Transit time of a linearly graded base

Lecturer: Take an npn heterojunction bipolar transistor whose neutral base runs from x = 0 at the emitter side to x = W at the collector side. The base composition is graded so that the bandgap falls linearly towards the collector:

E_g(x) = E_g(0) − ΔE·x/W, with ΔE ≥ 0.

We want the base transit time τ. These premises hold in every problem:

(a) The flow is one-dimensional and steady, and no electrons recombine in the base.
(b) The acceptor doping is uniform and injection is low, so the hole density p is uniform.
(c) No hole current flows along x.
(d) The densities of states of both bands and the electron diffusion coefficient D are uniform.
(e) The electrons are nondegenerate, so their mobility is μ = qD/(k_B T).

Conventions: q is the positive elementary charge. Γ is the number of electrons that cross unit area per unit time towards +x. The grading is measured by the pure number k = ΔE/(k_B T), where k_B is the Boltzmann constant.

PROBLEM 1. Show that the electron flux in the graded base is Γ = D(k n/W − dn/dx), where n(x) is the electron density.

Solution.

Student: I object before the first line. A change of bandgap is shared between the conduction and the valence band edge. Why should the electrons get all of ΔE?

Lecturer: Because the holes fix the valence band edge E_v. By (c) the hole quasi-Fermi level F_p is constant in x. The distance F_p − E_v is set by the hole density and the valence-band density of states, and both are uniform. So E_v is flat. The conduction band edge is E_c = E_v + E_g, and therefore

dE_c/dx = −ΔE/W.

Student: But the grading of composition can tilt the valence edge by itself. What makes it flat again?

Lecturer: The electrostatic potential. It adds the same energy to both band edges, and its slope takes the value that cancels the compositional slope of E_v. The same electrostatic slope acts on E_c. Whatever the split between the bands was, the slope left in E_c is the full −ΔE/W.

Student: Then I can do the flux. The electron quasi-Fermi level F_n drives it:

Γ = −(μ/q) n dF_n/dx.

For nondegenerate electrons n = N_c exp[(F_n − E_c)/(k_B T)], with N_c the effective density of states. Solved for the level, this is

F_n = E_c + k_B T ln(n/N_c).

With N_c uniform, the derivative is

dF_n/dx = −ΔE/W + (k_B T/n) dn/dx.

Inserting it gives

Γ = (μ/q)(ΔE/W) n − (μ k_B T/q) dn/dx.

With μ k_B T/q = D and ΔE = k·k_B T, this becomes

Γ = D(k n/W − dn/dx).

Lecturer: The first term is drift with velocity kD/W towards the collector. The second is diffusion.

PROBLEM 2. The collector removes electrons so fast that n(W) = 0. Find n(x) for a given flux Γ and k > 0.

Solution.

Lecturer: By (a) the flux Γ is the same at every x. Write the result of Problem 1 as dn/dx − (k/W)n = −Γ/D and multiply by exp(−kx/W):

d/dx [n exp(−kx/W)] = −(Γ/D) exp(−kx/W).

Integrate from x to W. The upper limit contributes nothing on the left, because n(W) = 0:

−n(x) exp(−kx/W) = −(ΓW/(kD)) [exp(−kx/W) − exp(−k)].

Divide by −exp(−kx/W):

n(x) = (ΓW/(kD)) {1 − exp[−k(1 − x/W)]}.

Student: That profile has no electrons at x = W, and yet you want a current through that plane. How can nothing carry something?

Lecturer: Look at the slope there. Differentiating the profile gives

dn/dx = −(Γ/D) exp[−k(1 − x/W)],

so at x = W the diffusion flux −D dn/dx equals Γ. Diffusion carries the whole flux at that plane.

Student: And at the emitter side?

Lecturer: At x = 0 the same derivative gives a diffusion flux Γ exp(−k). Drift carries the remaining part, Γ[1 − exp(−k)]. The division of labour changes along the base while the sum stays at Γ.

Student: I still don't like the zero. A flux is density times mean velocity, so the mean velocity at x = W has to be infinite.

Lecturer: Within this boundary condition it is. Zero density is the limit of an infinite exit velocity, and Problem 5 replaces it by a finite one.

PROBLEM 3. Find the transit time τ under fast collection.

Solution.

Student: First tell me which time you mean. Electrons diffuse, so each one takes its own path.

Lecturer: The mean velocity of the flow at x is Γ/n(x). The time to cross the base at this velocity is

τ = ∫₀^W dx n(x)/Γ = N/Γ,

where N = ∫₀^W n dx is the number of electrons stored in the base per unit area.

Student: In the charge-control model the transit time is a derivative, the change of stored charge per change of current density. You have a quotient.

Lecturer: By Problem 2, N is proportional to Γ at fixed W, D and k. So dN/dΓ = N/Γ. The factor q in charge and current density cancels, and both definitions give the same τ.

Student: Then the integral is what remains. With s = 1 − x/W,

∫₀^W {1 − exp[−k(1 − x/W)]} dx = W ∫₀¹ [1 − exp(−ks)] ds = W {1 − [1 − exp(−k)]/k}.

Multiplying by W/(kD) gives

τ = (W²/D) f(k), with f(k) = 1/k − [1 − exp(−k)]/k².

Lecturer: That is the transit time of the linearly graded base. The thickness and the diffusion coefficient set the scale W²/D, and the grading enters through f(k).

PROBLEM 4. Find τ for k → 0 and for large k. Show that τ falls as k grows.

Solution.

Student: For k → 0 your formula looks broken. Both terms of f diverge, while a base without grading has a finite transit time.

Lecturer: The divergences cancel. Expand exp(−k) = 1 − k + k²/2 − k³/6 + …, so that

[1 − exp(−k)]/k² = 1/k − 1/2 + k/6 − …

and

f(k) = 1/2 − k/6 + …

In the limit, τ → W²/(2D), the transit time for pure diffusion.

Student: For large k the term 1/k is left, since the other one falls as 1/k². That gives

τ → W²/(kD) = W/(kD/W),

which is the thickness divided by the drift velocity of Problem 1. So for any graded base I can drop the long formula and use this drift time?

Lecturer: Test that against a second form of f. Integration by parts confirms

f(k) = ∫₀¹ (1 − s) exp(−ks) ds.

For every s between 0 and 1 the integrand is positive and falls as k grows. So f falls steadily from 1/2, and grading shortens the transit time at fixed W and D.

Student: And the drift time?

Lecturer: Replace 1 − s by 1 and extend the integral to infinity. Both changes make it larger, and the result is 1/k. Hence f(k) < 1/k, so the drift time overestimates τ at every finite k > 0. For k < 2 it is even longer than W²/(2D). There it would claim that the grading slows the electrons down, which contradicts the fall of f.

The grading k is varied in the plot at fixed W and D, with the transit time under fast collection given in units of W²/D and both axes logarithmic. The full result f(k) starts near the diffusion value 1/2 and approaches the drift time 1/k from below as k grows. The two limits cross at k = 2, where the full result lies clearly below both.

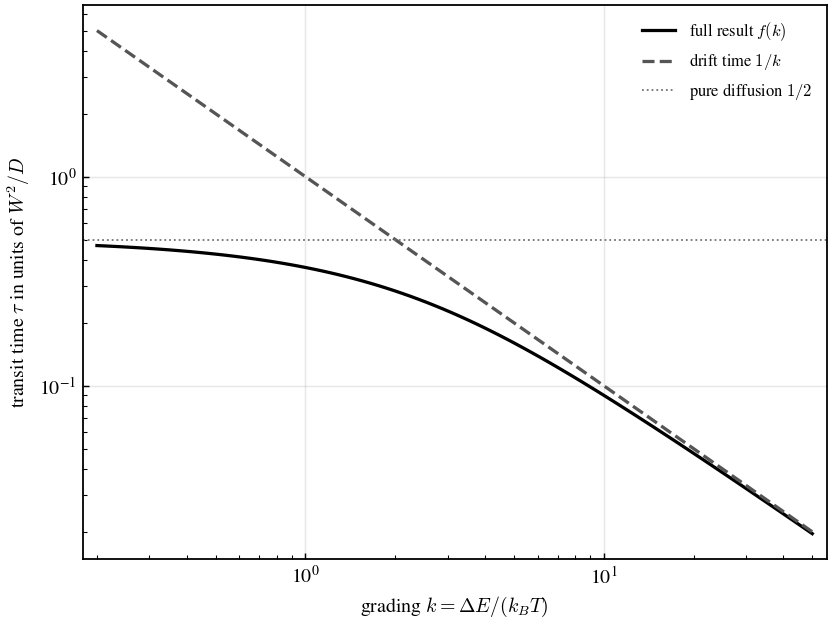

PROBLEM 5. Let electrons leave the base with a finite mean velocity v, so that n(W) = Γ/v. Find the change in τ.

Solution.

Student: This is my infinite velocity from Problem 2. Do we have to start again?

Lecturer: No, the flux equation is linear. Add to the earlier profile a solution with zero flux. From k n/W − dn/dx = 0 it is proportional to exp(kx/W), and the condition n(W) = Γ/v fixes its size:

n_add(x) = (Γ/v) exp[−k(1 − x/W)].

Its integral over the base, divided by Γ, is the added time:

τ_v = (W/v) [1 − exp(−k)]/k.

The total is τ + τ_v. Fast collection means τ_v ≪ τ, and τ_v vanishes for v → ∞.

Student: Without grading the added time would be W/v. Does the grading help here as well?

Lecturer: Yes. The factor [1 − exp(−k)]/k is the mean of exp(−ks) over s from 0 to 1. This mean is 1 at k = 0 and falls as k grows. At fixed Γ and v the density at the exit is fixed, and the grading makes the added density fall off more steeply towards the emitter.

PROBLEM 6. An InGaAs base on InP is graded by 50 meV, with the smaller gap at the collector side. The neutral base is 50 nm thick and the temperature is 300 K. Find the transit time and compare it with that of an ungraded base. Then examine the premise of fast collection.

Solution.

Lecturer: We treat a model base of this kind with an assumed diffusion coefficient D = 40 cm²/s. The thermal energy k_B T is 25.9 meV, so

k = ΔE/(k_B T) = 1.93.

Then exp(−k) = 0.145 and f(k) = 0.288. The scale W²/D is 0.625 ps. Under fast collection the model gives

τ = 0.180 ps.

Without grading, W²/(2D) = 0.312 ps. The grading removes 42.3 percent of the transit time.

Student: What would my drift time have said?

Lecturer: W²/(kD) = 0.323 ps, which is longer than the ungraded value. Here k is below 2, so this is the case from Problem 4 in which the drift time gets the direction of the effect wrong.

Student: You assumed D. Why should I believe any of these times?

Lecturer: The times in picoseconds belong to the model and scale as 1/D. The ratio of graded to ungraded time is different:

τ/[W²/(2D)] = 2f(k) = 0.577.

Thickness and diffusion coefficient cancel in it. Under the stated premises it depends on ΔE and T alone.

Student: Then tell me what grading would halve the ungraded time.

Lecturer: Set 2f(k) = 1/2. Since f falls steadily, there is one solution, k = 2.56. At 300 K it corresponds to a bandgap drop of 66.1 meV.

Student: Now the collector. You promised a finite exit velocity.

Lecturer: Assume v = 3 × 10⁷ cm/s. Problem 5 then gives an added time

τ_v = 0.0737 ps,

which is 40.9 percent of τ. The total becomes 0.254 ps.

Student: So is fast collection a sound premise for this base?

Lecturer: For the assumed v, dropping τ_v makes the total too small by 29.0 percent. If the total is wanted to better than this, τ_v has to be kept. The ungraded base with the same exit velocity would need W²/(2D) + W/v = 0.479 ps, so the grading shortens the total too.

Student: And what does this do to the device at radio frequency?

Lecturer: Define the transition frequency by f_T = 1/(2πτ_ec), where τ_ec is the sum of all delays from emitter to collector. The other delays are taken as nonnegative, so τ_ec is at least τ + τ_v. The base of the model therefore sets the bound

f_T ≤ 1/[2π(τ + τ_v)] = 627 GHz.

For the ungraded base the same bound is 332 GHz. Within the model, the bandgap drop of 50 meV raises the limit that the base puts on f_T by a factor of 1.89.